Suppose a metallic spin-torque film must keep its field-like torque, which makes the magnetization precess about the spin accumulation, below a tenth of the damping-like one, even if deposition misses by three atomic layers of 0.2 nm. Which is the first thickness window wide enough, and where in it should you aim?

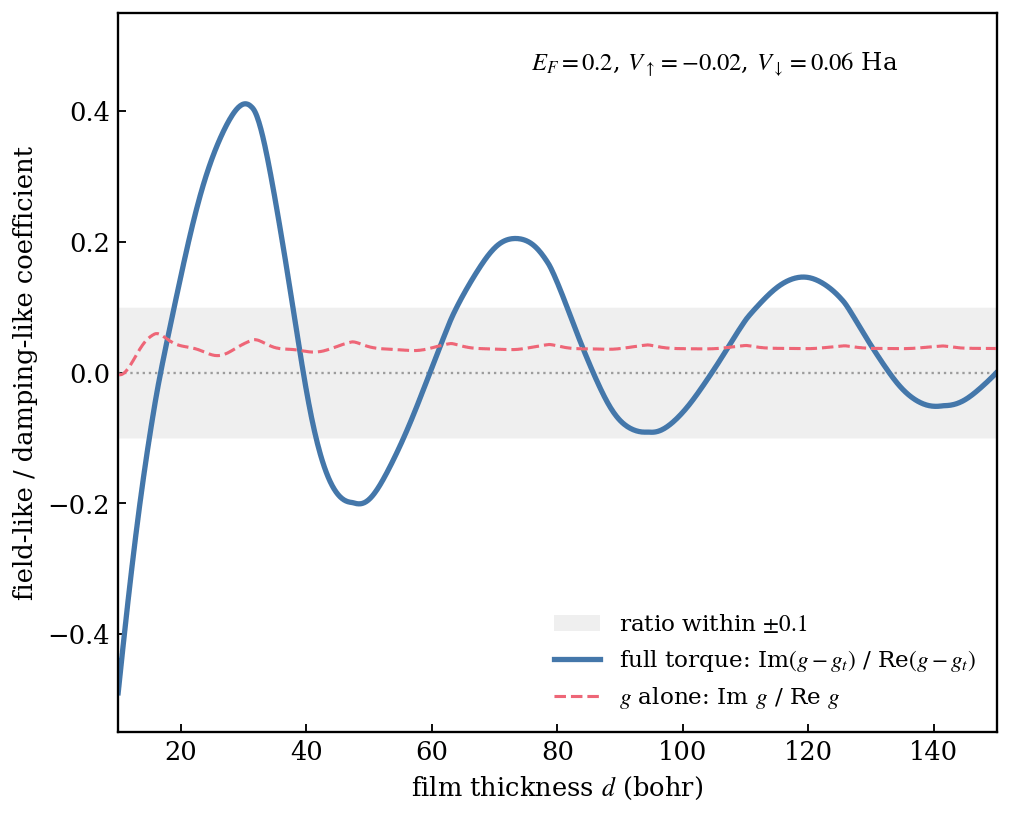

Follow the blue curve through the grey band. Its crossings before the second peak each take less than 10 bohr, too little for three layers either way. After that peak it enters at $82\pm1$ bohr and leaves at $112\pm1$ bohr; check the trough between them against the band's lower edge. The target and tolerance are therefore

$$d=\frac{82+112}{2}=97\ \text{bohr}\approx5.1\ \text{nm},$$

$$\delta d=\frac{112-82}{2}=15\pm1\ \text{bohr}\approx0.79\pm0.05\ \text{nm}.$$

That is nearly four layers either way, so three are safe.

The dashed line shows why a trough qualifies before the neighbouring peaks do. The reflection part $g$ supplies a small positive offset, about which the transmitted part $g_t$ makes the ratio swing. The offset lifts the troughs towards zero and pushes the peaks away.

Choose 97 bohr for this limit, but not for 0.08: the trough would then split the window. These numbers hold for uniform, ballistic free-electron films between normal leads at zero temperature, with the printed model potentials; a real material needs its own curve.